# Appendix. The Fang–Howard form factor with image charge

## Model and conventions

A semiconductor of dielectric constant $\kappa_s$ fills the half-space $z>0$, and an insulator of dielectric constant $\kappa_i$ fills $z<0$. Both constants are taken to be positive, isotropic, and independent of wave vector and frequency. We abbreviate

$$
\bar\kappa=\frac{\kappa_s+\kappa_i}{2},\qquad r=\frac{\kappa_i}{\kappa_s},\qquad \lambda=\frac{\kappa_s-\kappa_i}{\kappa_s+\kappa_i}.
$$

The electron charge is $-q_e$, and $e^2\equiv q_e^2/(4\pi\varepsilon_0)$, so that interaction energies have their Gaussian form. The electrons belong to one parabolic valley of isotropic mass $m$. They are spin-unpolarized and at zero temperature, with sheet density $n$ and Fermi wave number $k_F=\sqrt{2\pi n}$.

The insulator is treated as an impenetrable barrier, and all electrons are taken to occupy one subband. With in-plane position $\boldsymbol\rho$ and sample area $S$, the orbitals are $S^{-1/2}e^{i\mathbf k\cdot\boldsymbol\rho}\zeta(z)$. For $\zeta$ we adopt the Fang–Howard function, which vanishes for $z<0$ and for $z>0$ is

$$
\zeta(z)=\sqrt{\frac{b^3}{2}}\;z\,e^{-bz/2},\qquad g(z)=\zeta^2(z)=\frac{b^3}{2}z^2e^{-bz}. \tag{A1}
$$

In-plane Fourier transforms are defined by $f(q)=\int d^2\rho\,e^{-i\mathbf q\cdot\boldsymbol\rho}f(\rho)$, and $x=q/b$. The integrals over $z$ reduce to

$$
\int_0^\infty u^p e^{-au}\,du=\frac{p!}{a^{p+1}},\qquad a>0,\quad p=0,1,2,\dots \tag{A2}
$$

## Problem 1. Two point charges near the interface

*Find the Fourier transform $W(q;z,z')$ of the interaction energy of two electrons at heights $z>0$ and $z'>0$.*

**Solution.** Let $\kappa(z)$ equal $\kappa_s$ for $z>0$ and $\kappa_i$ for $z<0$. After the in-plane transform, Poisson's equation for a source electron at $z'$ reads

$$
\frac{\partial}{\partial z}\left(\kappa\frac{\partial W}{\partial z}\right)-\kappa q^2W=-4\pi e^2\,\delta(z-z').
$$

Away from the source and the interface the solutions are $e^{\pm qz}$. At the source the slope of $W$ jumps by $-4\pi e^2/\kappa_s$, and this jump is supplied by the function $(2\pi e^2/\kappa_sq)\,e^{-q|z-z'|}$. Adding a homogeneous solution that decays away from the interface gives

$$
W=\frac{2\pi e^2}{\kappa_sq}\times
\begin{cases}
e^{-q|z-z'|}+A\,e^{-q(z+z')}, & z>0,\\
B\,e^{q(z-z')}, & z<0.
\end{cases}
$$

Continuity of the potential at $z=0$ requires $1+A=B$. Continuity of the normal displacement, that is of $\kappa\,\partial W/\partial z$, requires $\kappa_s(1-A)=\kappa_iB$. Hence $A=\lambda$ and $B=\kappa_s/\bar\kappa$, and for two electrons in the semiconductor

$$
W(q;z,z')=\frac{2\pi e^2}{\kappa_sq}\left[e^{-q|z-z'|}+\lambda\,e^{-q(z+z')}\right]. \tag{A3}
$$

The transform of $(\rho^2+a^2)^{-1/2}$ is $2\pi e^{-q|a|}/q$. The first term of (A3) is therefore the direct Coulomb repulsion in the semiconductor. The second is the interaction with an image at $-z'$ whose charge is $\lambda$ times that of the electron. It is repulsive for $\kappa_i<\kappa_s$ and attractive for $\kappa_i>\kappa_s$.

## Problem 2. The width of the subband

*A fixed sheet of $N_d$ negative elementary charges per unit area lies at a depth $L$ in the semiconductor, with $bL\to\infty$. A uniform positive charge of $n+N_d$ elementary charges per unit area at $z\le0$ makes the system neutral, and the field vanishes for $z>L$. Determine $b$ in the Hartree approximation, defined here as minimizing the kinetic energy plus the electrostatic energy of the plane-averaged charge.*

**Solution.** By (A2), $g$ is normalized to one and has the mean position $\langle z\rangle=3/b$. The kinetic energy of the motion along $z$ is

$$
\frac{\hbar^2}{2m}\int_0^\infty\zeta'(z)^2\,dz=\frac{\hbar^2b^2}{4m}\int_0^\infty\left(1-\frac u2\right)^2e^{-u}\,du=\frac{\hbar^2b^2}{8m},
$$

where $u=bz$. The in-plane kinetic energy does not depend on $b$.

The fraction of the electrons lying beyond the depth $z$ is

$$
G(z)=\int_z^\infty g(z')\,dz'=\left(1+u+\frac{u^2}{2}\right)e^{-u}.
$$

By Gauss's law the field in $0<z<L$ has the magnitude $q_e(N_d+nG)/(\varepsilon_0\kappa_s)$, so its energy density is $(2\pi e^2/\kappa_s)(N_d+nG)^2$. The term in $N_d^2$ and the field energy in the insulator are independent of $b$. The remaining terms contain

$$
\int_0^\infty G\,dz=\frac3b,\qquad
\int_0^\infty G^2\,dz=\frac1b\int_0^\infty\left(1+2u+2u^2+u^3+\frac{u^4}{4}\right)e^{-2u}\,du=\frac{33}{16\,b}.
$$

Dividing the field energy per area by $n$, we obtain the $b$-dependent energy per electron,

$$
E(b)=\frac{\hbar^2b^2}{8m}+\frac{12\pi e^2}{\kappa_sb}\left(N_d+\frac{11}{32}n\right).
$$

This function is convex and diverges for $b\to0$ and for $b\to\infty$. Its stationary point is therefore its minimum:

$$
b^3=\frac{48\pi me^2}{\kappa_s\hbar^2}\left(N_d+\frac{11}{32}n\right). \tag{A4}
$$

In this approximation the width does not depend on $\kappa_i$.

## Problem 3. The direct term

*Express the interaction $v(q)$ within the subband through (A3), and evaluate the part that comes from the direct repulsion.*

**Solution.** In a scattering event with in-plane momentum transfer $\hbar\mathbf q$, both electrons keep the envelope $\zeta$. The matrix element is $v(q)/S$, with

$$
v(q)=\int_0^\infty\!dz\int_0^\infty\!dz'\,g(z)\,g(z')\,W(q;z,z')=\frac{2\pi e^2}{\kappa_sq}\left[I_{\rm d}+\lambda I_{\rm im}\right]. \tag{A5}
$$

Here $I_{\rm d}$ and $I_{\rm im}$ are the averages of $e^{-q|z-z'|}$ and $e^{-q(z+z')}$ with the weight $g(z)g(z')$.

In the variables $u=bz$ and $u'=bz'$, each electron has the distribution $\tfrac12u^2e^{-u}$. The integrand of $I_{\rm d}$ is symmetric in $u$ and $u'$, so we integrate over $u'>u$ and double the result. With $u'=u+s$,

$$
I_{\rm d}=2\int_0^\infty e^{-xs}\,C(s)\,ds,\qquad C(s)=\frac{e^{-s}}{4}\int_0^\infty u^2(u+s)^2e^{-2u}\,du .
$$

Expanding the square and using (A2) gives

$$
C(s)=\frac{e^{-s}}{4}\left(\frac34+\frac{3s}{4}+\frac{s^2}{4}\right)=\frac{e^{-s}}{16}\left(3+3s+s^2\right).
$$

A second use of (A2), now with $a=1+x$, yields

$$
I_{\rm d}(x)=\frac18\left[\frac{3}{1+x}+\frac{3}{(1+x)^2}+\frac{2}{(1+x)^3}\right]=\frac{8+9x+3x^2}{8(1+x)^3}. \tag{A6}
$$

## Problem 4. The image term and the form factor

*Evaluate $I_{\rm im}$. Write the interaction as $v(q)=2\pi e^2F(q)/(\bar\kappa q)$, find $F$, and show that $F(0)=1$.*

**Solution.** The kernel $e^{-q(z+z')}$ is a product of a function of $z$ and the same function of $z'$. The double integral is thus the square of a single one:

$$
I_{\rm im}(x)=\left[\frac12\int_0^\infty u^2e^{-(1+x)u}\,du\right]^2=\frac{1}{(1+x)^6}. \tag{A7}
$$

Comparison with (A5) gives $F=(\bar\kappa/\kappa_s)(I_{\rm d}+\lambda I_{\rm im})$. The two weights are $\bar\kappa/\kappa_s=(1+r)/2$ and $\lambda\bar\kappa/\kappa_s=(1-r)/2$. Inserting (A6) and (A7), we arrive at

$$
v(q)=\frac{2\pi e^2}{\bar\kappa q}\,F(q),
$$

$$
F(q)=\frac1{16}\left(1+\frac{\kappa_i}{\kappa_s}\right)\frac{8+9x+3x^2}{(1+x)^3}+\frac12\left(1-\frac{\kappa_i}{\kappa_s}\right)\frac{1}{(1+x)^6},\qquad x=\frac qb. \tag{A8}
$$

At $x=0$ the two terms are $(1+r)/2$ and $(1-r)/2$, so $F(0)=1$ for any ratio of the dielectric constants. The same value is reached for $b\to\infty$ at fixed $q$. A sheet of zero thickness lying in the interface therefore has the interaction $2\pi e^2/(\bar\kappa q)$, and $F$ is the ratio of the interaction in the layer to that in the sheet.

The premises of (A8) are a sharp planar interface between two local, isotropic dielectrics and a single subband with the density (A1). The formula holds for any $b>0$, whether or not $b$ is fixed by (A4).

## Problem 5. Sign and limiting forms

*Show that $v(q)$ is positive, find the weight of the image term relative to the direct term, and obtain the behavior of $v$ for $q\ll b$ and $q\gg b$.*

**Solution.** From (A6) and (A7), the ratio of the image term to the direct term in (A5) is

$$
\eta(x)=\frac{\lambda I_{\rm im}}{I_{\rm d}}=\frac{8\lambda}{(1+x)^3\,(8+9x+3x^2)}. \tag{A9}
$$

Its magnitude falls monotonically from $|\lambda|$ at $x=0$ and decays as $x^{-5}$. Positive dielectric constants give $|\lambda|<1$, and $I_{\rm d}>0$, so $v(q)>0$ at every $q$, even when the image is attractive.

For small $x$ the expansions are $I_{\rm d}=1-15x/8+O(x^2)$ and $I_{\rm im}=1-6x+O(x^2)$. By the definitions of the two averages, these coefficients express the mean distances $\langle|z-z'|\rangle=15/(8b)$ and $\langle z+z'\rangle=6/b$. Combining them with the weights $(1\pm r)/2$ gives

$$
F=1-qd+O(x^2),\qquad d=\frac{63-33r}{16\,b}. \tag{A10}
$$

The first correction to the interaction of the sheet is thus the constant $-2\pi e^2d/\bar\kappa$. The length $d$ changes sign at $r=21/11$, and for larger $r$ the form factor rises above one at small $q$. For $r\le1$ both weights are non-negative and both averages decrease with $x$, so $F$ falls monotonically from one to zero.

The form factor drops at once below the sheet value $F=1$ for $r=1/3$ and $r=1$, starts with zero slope for $r=21/11$, and passes through a maximum above one for $r=4$. The figure shows the full expression (A8) against $x=q/b$ at these four fixed values of $r=\kappa_i/\kappa_s$. For $r=1$ the image vanishes, and the curve is $I_{\rm d}$ itself.

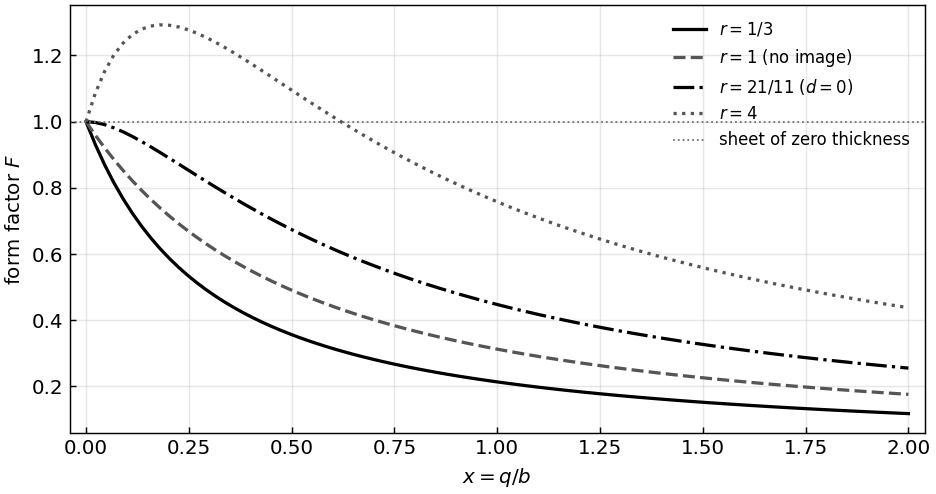

For large $x$ the direct term dominates, with $I_{\rm d}\simeq3/(8x)$. Hence $F\simeq3(1+r)/(16x)$ and

$$
v(q)\simeq\frac{4\pi e^2}{\kappa_sq^2}\,\frac{3b}{16}=\frac{4\pi e^2}{\kappa_sq^2}\int_0^\infty g^2\,dz, \tag{A11}
$$

where we used $\int g^2dz=b\,C(0)=3b/16$. This is the three-dimensional Coulomb interaction of the semiconductor divided by an effective thickness $16/(3b)$. The constant $\kappa_i$ has dropped out.

## Problem 6. Static screening and exchange

*Express through $F$ the static dielectric function in the random-phase approximation (RPA) for $q\le2k_F$, and the exchange energy per electron. Hold the envelope $\zeta$ fixed.*

**Solution.** A static potential energy $U(q)$ induces in the ideal gas the density $-\chi_0U$. With $E_k=\hbar^2k^2/2m$ and both spin directions counted, first-order perturbation theory gives the principal-value integral

$$
\chi_0(q)=4\,\mathrm P\!\!\int_{k<k_F}\frac{d^2k}{(2\pi)^2}\,\frac{1}{E_{|\mathbf k+\mathbf q|}-E_k}.
$$

The angular integral of $(q^2+2kq\cos\varphi)^{-1}$ is $2\pi/(q\sqrt{q^2-4k^2})$ for $k<q/2$, and its principal value vanishes for $k>q/2$. For $q\le2k_F$ the radial integral therefore ends at $q/2$, and

$$
\chi_0=\frac{4m}{\pi\hbar^2q}\int_0^{q/2}\frac{k\,dk}{\sqrt{q^2-4k^2}}=\frac{m}{\pi\hbar^2}.
$$

In the RPA the electrons respond as an ideal gas to the total potential, $U=U_{\rm ext}-v\chi_0U$. The dielectric function $U_{\rm ext}/U$ is then

$$
\epsilon_{\rm RPA}(q)=1+\frac{q_s}{q}F(q),\qquad q_s=\frac{2me^2}{\bar\kappa\hbar^2},\qquad 0<q\le2k_F. \tag{A12}
$$

The exchange energy of the Fermi sea is $-(1/2S)\sum v(|\mathbf k-\mathbf k'|)$, summed over occupied $\mathbf k$ and $\mathbf k'$ of equal spin and over the two spin directions. At fixed $\mathbf q=\mathbf k-\mathbf k'$, the allowed $\mathbf k$ fill the overlap of two Fermi disks whose centers are a distance $q$ apart. With $y=q/(2k_F)\le1$, the area of this overlap is

$$
4\int_{q/2}^{k_F}\sqrt{k_F^2-k^2}\;dk=2k_F^2\,h(y),\qquad h(y)=\arccos y-y\sqrt{1-y^2}.
$$

Dividing by the electron number $nS$ and using $n=k_F^2/2\pi$, we find

$$
E_x=-\frac1n\int_{q<2k_F}\frac{d^2q}{(2\pi)^4}\,v(q)\,2k_F^2h(y)=-\frac{2e^2k_F}{\pi\bar\kappa}\int_0^1F(2k_Fy)\,h(y)\,dy. \tag{A13}
$$

Since $\int_0^1h\,dy=1-\tfrac13=\tfrac23$, the sheet with $F=1$ has $E_x^{\rm sheet}=-4e^2k_F/(3\pi\bar\kappa)$. The ratio $E_x/E_x^{\rm sheet}$ is the average of $F$ with the weight $\tfrac32h(y)$, and it is a function of the two parameters $r$ and $2k_F/b$.

## Problem 7. A GaN/AlGaN channel

*Apply these results to a model of a GaN channel under an AlGaN barrier, with $n$ = 10¹³ cm$^{-2}$. For $\kappa_s$ take the static dielectric constant of wurtzite GaN parallel to the $c$ axis, 10.4 (compiled room-temperature value, Ioffe Institute), which the model uses for all directions and at zero temperature. The barrier plays the part of the insulator. The assumed parameters of the model are $\kappa_i$ = 9, $m$ = 0.2 $m_e$, where $m_e$ is the free-electron mass, and $N_d$ = 2 × 10¹² cm$^{-2}$. Find the length scales, the interaction up to $q=2k_F$ and the exchange energy, and separate the effect of the thickness from that of the image.*

**Solution.** All the following numbers belong to this model, with its impenetrable barrier and its single occupied subband.

The dielectric parameters are $\bar\kappa$ = 9.70, $r$ = 0.865 and $\lambda$ = 0.0722. The image is repulsive. Equation (A4) gives $b$ = 1.44 nm$^{-1}$, which places the center of the electron layer at $\langle z\rangle$ = 2.08 nm from the interface. The length in (A10) is $d$ = 1.50 nm, and the effective thickness in (A11) is 3.71 nm.

The Fermi wave number is $k_F$ = 0.793 nm$^{-1}$, and the screening wave number is $q_s$ = 0.779 nm$^{-1}$. The largest momentum transfer between two points of the Fermi circle corresponds to $x=2k_F/b$ = 1.10. This exceeds one, so the interval $0<q\le2k_F$ is not covered by the small-$x$ expansion (A10), and we use the full form (A8). Equations (A6)–(A8) and (A12) give the following values.

| $q/k_F$ | $x$ | $I_{\rm d}$ | $I_{\rm im}$ | $F$ | $v$ (eV nm$^2$) | $\epsilon_{\rm RPA}$ |
|---|---|---|---|---|---|---|
| 1/4 | 0.138 | 0.789 | 0.461 | 0.767 | 3.61 | 4.02 |
| 1/2 | 0.275 | 0.645 | 0.232 | 0.617 | 1.45 | 2.21 |
| 1 | 0.551 | 0.465 | 0.0719 | 0.438 | 0.516 | 1.43 |
| 2 | 1.10 | 0.290 | 0.0116 | 0.272 | 0.160 | 1.13 |

At $q=2k_F$ the interaction is less than one third of that in a sheet of zero thickness. The screening is weakened accordingly: $\epsilon_{\rm RPA}(2k_F)$ is 1.13, against 1.49 for the sheet. By (A9), the image raises the interaction above the direct term by 7.2 percent for $q\to0$, by 1.1 percent at $q=k_F$, and by 0.29 percent at $q=2k_F$.

Numerical integration of (A13) gives $E_x$ = −31.5 meV, compared with $E_x^{\rm sheet}$ = −49.9 meV. The weighted average of the form factor is thus 0.630.

To separate the two effects, we start from a sheet embedded in a uniform medium of dielectric constant $\kappa_s$. Its exchange energy is $-4e^2k_F/(3\pi\kappa_s)$ = −46.6 meV. Giving the layer its thickness, by keeping the direct term of (A5) in (A13), raises this by 16.2 meV to −30.4 meV. Adding the image term then lowers it by 1.07 meV to the value $E_x$ found above. In this model channel the thickness changes the exchange energy more than ten times as much as the image charge does, and in the opposite direction.